\section*{The screened-nuclear spin-orbit factor for copper 3d}

\textbf{Lecturer:} We use Hartree atomic units, with $\mathbf l$ and $\mathbf s$ in units of $\hbar$. Let $V(r)$ be the potential energy of one electron, and $N(r)$ the number of other electrons inside radius $r$ after spherical averaging. Gauss's law gives
\begin{equation}
\frac{dV}{dr}=\frac{Z-N(r)}{r^{2}} .
\label{gauss}
\end{equation}
We keep the direct spin-same-orbit term, $(\alpha^2/2)\,r^{-1}(dV/dr)\,\mathbf l\cdot\mathbf s$, and leave out exchange and spin-other-orbit terms. For an orbital with $l\ge 1$ the coupling constant is then
\begin{equation}
\zeta=\frac{\alpha^{2}}{2}\left\langle\frac{Z-N(r)}{r^{3}}\right\rangle ,
\label{zeta}
\end{equation}
where the brackets average over the normalised radial density $r^2R^2$.

Our system is a model copper atom with $Z=29$ and the assumed occupation $1s^2\,2s^2\,2p^6\,3s^2\,3p^6\,3d^{10}\,4s^1$. One 3d electron therefore has 18 core electrons, 9 other 3d electrons and 1 4s electron around it. We want the factor by which they reduce the bare-nucleus value of $\zeta$.

\subsection*{The attempt, which is wrong}

\textbf{Student (wrong attempt):} I take the valence effective charge from screening weights of Slater's type. The assumed weights are 1 for each core electron, 0.35 for each other 3d electron and 0 for the 4s electron:
\begin{equation}
S=21.15,\qquad Z_{\mathrm v}=Z-S=7.85 .
\end{equation}
I put this charge in front of the average:
\begin{equation}
\zeta\stackrel{\text{wrong}}{=}\frac{\alpha^2}{2}\,Z_{\mathrm v}\left\langle r^{-3}\right\rangle ,
\qquad
\frac{Z_{\mathrm v}}{Z}=0.271\quad\text{(wrong factor)} .
\label{wrong}
\end{equation}

\subsection*{The symptom}

\textbf{Lecturer:} Define the enclosed charge as the spin-orbit operator weights it:
\begin{equation}
\bar N=\frac{\langle N(r)\,r^{-3}\rangle}{\langle r^{-3}\rangle},
\qquad
\zeta=\frac{\alpha^2}{2}\,(Z-\bar N)\left\langle r^{-3}\right\rangle .
\label{nbar}
\end{equation}
Your result claims $\bar N=S$. Let us see whether Gauss's law allows that much charge.

Give all 3d electrons the radial function $R\propto r^2e^{-\kappa r}$ and set $x=2\kappa r$. The fraction of another 3d electron inside $x$ is
\begin{equation}
P(x)=\frac{1}{720}\int_0^x t^6e^{-t}\,dt .
\end{equation}
The factor $r^{-3}$ turns the weight $x^6e^{-x}$ into $x^3e^{-x}$, so each other 3d electron contributes
\begin{equation}
\frac{1}{6}\int_0^\infty x^3e^{-x}P(x)\,dx=\frac{11}{64}
\label{frac}
\end{equation}
to $\bar N$, whatever the value of $\kappa$.

\textbf{Student:} That fixes the 3d part. The core and the 4s electron could still supply the rest.

\textbf{Lecturer:} No electron can contribute more than 1. Let the core and the 4s electron contribute that maximum:
\begin{equation}
\bar N\le 18+1+9\cdot\frac{11}{64}=20.55 .
\end{equation}
Your $S=21.15$ lies above this bound. With this 3d function, no placement of the other electrons can produce your answer.

\subsection*{The faulty line}

\textbf{Student:} But $Z_{\mathrm v}$ is meant to be the charge that the 3d electron feels. Why should one operator see a different charge?

\textbf{Lecturer:} Because $N(r)$ varies with $r$, its average depends on the weight. With the plain density as weight, another 3d electron counts
\begin{equation}
\frac{1}{720}\int_0^\infty x^6e^{-x}P(x)\,dx=\frac12 .
\end{equation}
With $r^{-3}$ included it counts $11/64$. The peak of the weight moves from $r=3/\kappa$ to $r=3/(2\kappa)$, half as far out, where less charge is enclosed.

The plain-density weight $x^6e^{-x}/720$ is compared here with the weight $x^3e^{-x}/6$ that includes $r^{-3}$, both normalised in $x=2\kappa r$ and so the same for every $\kappa$. The third curve is the fraction $P(x)$ of another 3d electron that lies inside: it is 0.39 at the peak of the plain density, but only 0.034 at the peak of the weight with $r^{-3}$.

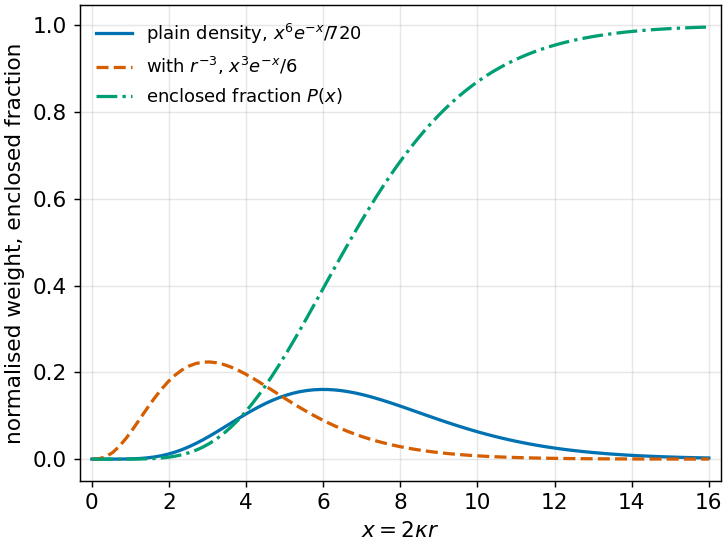

The faulty line is therefore the first equality in \eqref{wrong}. It replaces $\bar N$ by a screening number that was not formed with the weight $r^{-3}$.

\subsection*{The mended derivation}

\textbf{Lecturer:} Return to \eqref{zeta}. The lowest shell that contains angular momentum $l$ is $n=l+1$. We now adopt a shell premise: where $r^{-3}$ weights the orbital, the filled shells $n\le l$ lie wholly inside, and all other electrons lie wholly outside. A filled shell holds $2n^2$ electrons, so $N(r)$ becomes
\begin{equation}
Q(l)=\sum_{n=1}^{l}2n^2=\frac{l(l+1)(2l+1)}{3},
\label{q}
\end{equation}
which is 0, 2, 10 and 28 for $l=0,1,2,3$. This constant may leave the average:
\begin{equation}
\zeta=\frac{\alpha^2}{2}\,Z\left\langle r^{-3}\right\rangle\left[1-\frac{Q(l)}{Z}\right].
\label{mended}
\end{equation}
For copper 3d the factor is $1-10/29=0.655$.

\textbf{Student:} You have placed 3s, 3p and the other 3d electrons outside. By \eqref{frac} the 3d electrons are partly inside.

\textbf{Lecturer:} Correct, and we can price that premise. Give all 17 other electrons of the $n=3$ shell the 3d radial density, with the 4s electron still outside. Then
\begin{equation}
\bar N=10+17\cdot\frac{11}{64}=12.9,
\qquad
1-\frac{\bar N}{Z}=0.554 .
\end{equation}
The shell premise thus raises the factor by 0.101 in this model. Your 0.271 lies below both values.

\textbf{Student:} How does a factor for one orbital become a rule for a matrix?

\textbf{Lecturer:} In the kinetically balanced one-electron Dirac matrix, the nuclear attraction $V_{\mathrm n}$ enters through $(\boldsymbol\sigma\cdot\mathbf p)V_{\mathrm n}(\boldsymbol\sigma\cdot\mathbf p)$. Its spin-dependent part is
\begin{equation}
W^{\mathrm{so}}=i\boldsymbol\sigma\cdot(\mathbf pV_{\mathrm n}\times\mathbf p),
\end{equation}
which for one nucleus equals $Zr^{-3}\,\boldsymbol\sigma\cdot\mathbf l$. Since $\boldsymbol\sigma=2\mathbf s$, multiplying by $\alpha^2/4$ gives the bare-nucleus spin-orbit term. For basis functions $\mu$ and $\nu$, centred on nuclei of charge $Z_\mu$ and $Z_\nu$, the screened matrix is
\begin{equation}
W^{\mathrm{so}}_{\mu\nu}\;\to\;
W^{\mathrm{so}}_{\mu\nu}\left[1-\sqrt{\frac{Q(l_\mu)\,Q(l_\nu)}{Z_\mu Z_\nu}}\,\right].
\label{matrix}
\end{equation}
On one centre with $l_\mu=l_\nu$ the bracket reduces to the one in \eqref{mended}. For other pairs the geometric mean is a chosen interpolation. The bracket is real and symmetric in $\mu$ and $\nu$, so the scaled matrix stays Hermitian. The scaling is applied before decoupling, so the decoupling transformation is built from the screened matrix.

\subsection*{The size of the error}

\textbf{Student:} My orbital was the same as yours. How far off is $\zeta$?

\textbf{Lecturer:} The average $\langle r^{-3}\rangle$ cancels in the ratio:
\begin{equation}
\frac{\zeta_{\mathrm{wrong}}}{\zeta}=\frac{Z_{\mathrm v}}{Z-Q(2)}=0.413 .
\end{equation}
Relative to the shell rule, your value is too small by 58.7\,\%.

For an energy, take an assumed exponent $\kappa=4.4$ in atomic units. The 3d function above gives $\langle r^{-3}\rangle=\kappa^3/15$, and hence
\begin{equation}
\zeta=78.2\ \text{meV},
\qquad
\zeta_{\mathrm{wrong}}=32.3\ \text{meV}.
\end{equation}
In this model copper atom, the valence effective charge removes 45.9 meV from the 3d coupling constant.